## Limits and scaling of a cell capacitor fed from opposite ends

A storage electrode of total resistance $R_1$ is fed at its bottom, $x=0$. The plate, of total resistance $R_2$, is fed at its top, $x=1$. Both resistances and the lossless capacitance $C$ are uniform along the height, inductance is omitted, and signals vary as $e^{i\omega t}$. Define

$$S=R_1+R_2,\qquad \Omega=\omega CS,\qquad s=\sqrt{i\Omega},\qquad p=\frac{R_1R_2}{S^2}.$$

### Impedance

For unit terminal current, the upward currents satisfy $I_1+I_2=1$, with $I_1(0)=1$ and $I_1(1)=0$. The local voltage $U=V_1-V_2$ obeys $I_1'=-i\omega CU$ and $U'=-SI_1+R_2$. Hence $I_1''=s^2(I_1-R_2/S)$, and

$$I_1=\frac{R_2}{S}+\frac{R_1}{S}\cosh sx-\frac{R_2+R_1\cosh s}{S\sinh s}\sinh sx .$$

The terminal voltage is $V_1(0)-V_2(1)=U(0)+R_2\int_0^1 I_2\,dx$, with $U(0)=-SI_1'(0)/s^2$. Therefore

$$\frac{Z}{S}=p\left(1+\frac{2}{s\sinh s}\right)+(1-2p)\frac{\coth s}{s}.$$

Four parameters thus reduce to two dimensionless groups, $\Omega$ and $p$. Exchanging $R_1$ and $R_2$ leaves $Z$ unchanged, and $(R_1-R_2)^2\ge0$ gives $p\le1/4$.

At fixed resistance and capacitance per length, a height $h$ gives $S\propto h$, $C\propto h$ and $\Omega\propto h^2$.

### Small and large $\omega$ or $C$

Expanding $1/(s\sinh s)$ and $\coth s/s$ for small $s$ gives

$$\frac ZS=\frac1{i\Omega}+\frac13-i\Omega\left(\frac1{45}-\frac p{12}\right)-\Omega^2\left(\frac2{945}-\frac p{120}\right)+\dots$$

The series resistance is $S/3$. Both brackets are positive for $p\le1/4$, so the resistance initially falls with frequency. The poles lie at $s^2=-n^2\pi^2$, so the series converges for $\Omega<\pi^2$.

For large $\Omega$, $\coth s\to1$ and $1/\sinh s\to0$ exponentially:

$$\frac ZS\simeq p+(1-2p)\frac{1-i}{\sqrt{2\Omega}} .$$

The plateau is $R_1R_2/S$.

### Small and large $R_1$

Let $q=\sqrt{i\omega CR_2}$. At fixed $q$, expansion to first order in $R_1$ gives

$$Z\simeq R_2\frac{\coth q}{q}+R_1\left(1-\frac1{2\sinh^2q}+\frac2{q\sinh q}-\frac{3\coth q}{2q}\right).$$

For $R_1\to\infty$ at fixed $\omega$, $C$ and $R_2$, the large-$\Omega$ form gives

$$Z\simeq\sqrt{\frac{R_1}{i\omega C}}+R_2 .$$

Exchanging the indices gives the limits in $R_2$.

### Crossovers

- The leading reactance equals $S/3$ in magnitude at $\Omega=3$.
- The decay length of $e^{-sx}$, $\sqrt{2/\Omega}$, equals the full height at $\Omega=2$.
- In the large-$\Omega$ form, the two resistive terms are equal at $\Omega_p=(1-2p)^2/(2p^2)$.

For $R_1\ll R_2$, $\Omega_p\simeq R_2^2/(2R_1^2)$. A range with $|Z|\propto\Omega^{-1/2}$ then separates the capacitive regime from the plateau. For $R_1=R_2$, $\Omega_p=2$ and this range closes.

The magnitude $|Z|/S$ of the full impedance is plotted against $\Omega$ for fixed ratios $R_1/R_2=1$, $1/20$ and $1/100$, together with the line $\Omega^{-1/2}$. The smaller the ratio, the further the curve follows this line before it levels off towards $p$. For equal resistances the capacitive fall passes directly into the plateau.

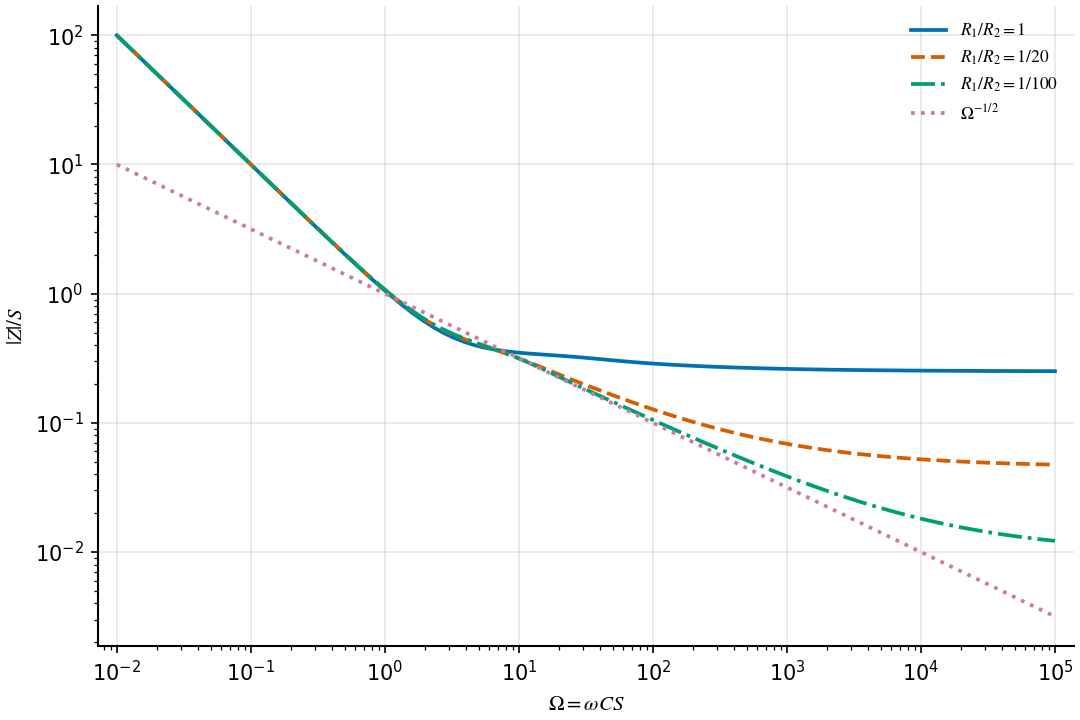

### Ru pillar and SiGe plate at 10 GHz

The model assumes $R_1=$ 300 Ω for the pillar, $R_2=$ 6000 Ω for the plate and $C=$ 8 fF. Then $p=$ 0.0454, $S/3=$ 2100 Ω and $R_1R_2/S=$ 286 Ω. The crossovers $\Omega=2$, $3$ and $\Omega_p$ lie at 6.32 GHz, 9.47 GHz and 635 GHz.

| $f$ (GHz) | $\Omega$ | Expansion | $\mathrm{Re}\,Z/S$, full | $\mathrm{Re}\,Z/S$, expansion | $-\mathrm{Im}\,Z/S$, full | $-\mathrm{Im}\,Z/S$, expansion |
|---|---|---|---|---|---|---|
| 1 | 0.317 | small $\Omega$ | 0.3332 | 0.3332 | 3.164 | 3.164 |
| 10 | 3.17 | small $\Omega$ | 0.3175 | 0.3159 | 0.3692 | 0.3742 |
| 10 | 3.17 | large $\Omega$ | 0.3175 | 0.4067 | 0.3692 | 0.3613 |
| 1000 | 317 | large $\Omega$ | 0.08148 | 0.08148 | 0.03613 | 0.03613 |

At 10 GHz the model has $\mathrm{Re}\,Z=$ 2000 Ω and $-\mathrm{Im}\,Z=$ 2330 Ω. Here $\Omega<\pi^2$, and the small-$\Omega$ expansion through $\Omega^2$ is closer to the full impedance than the large-$\Omega$ form.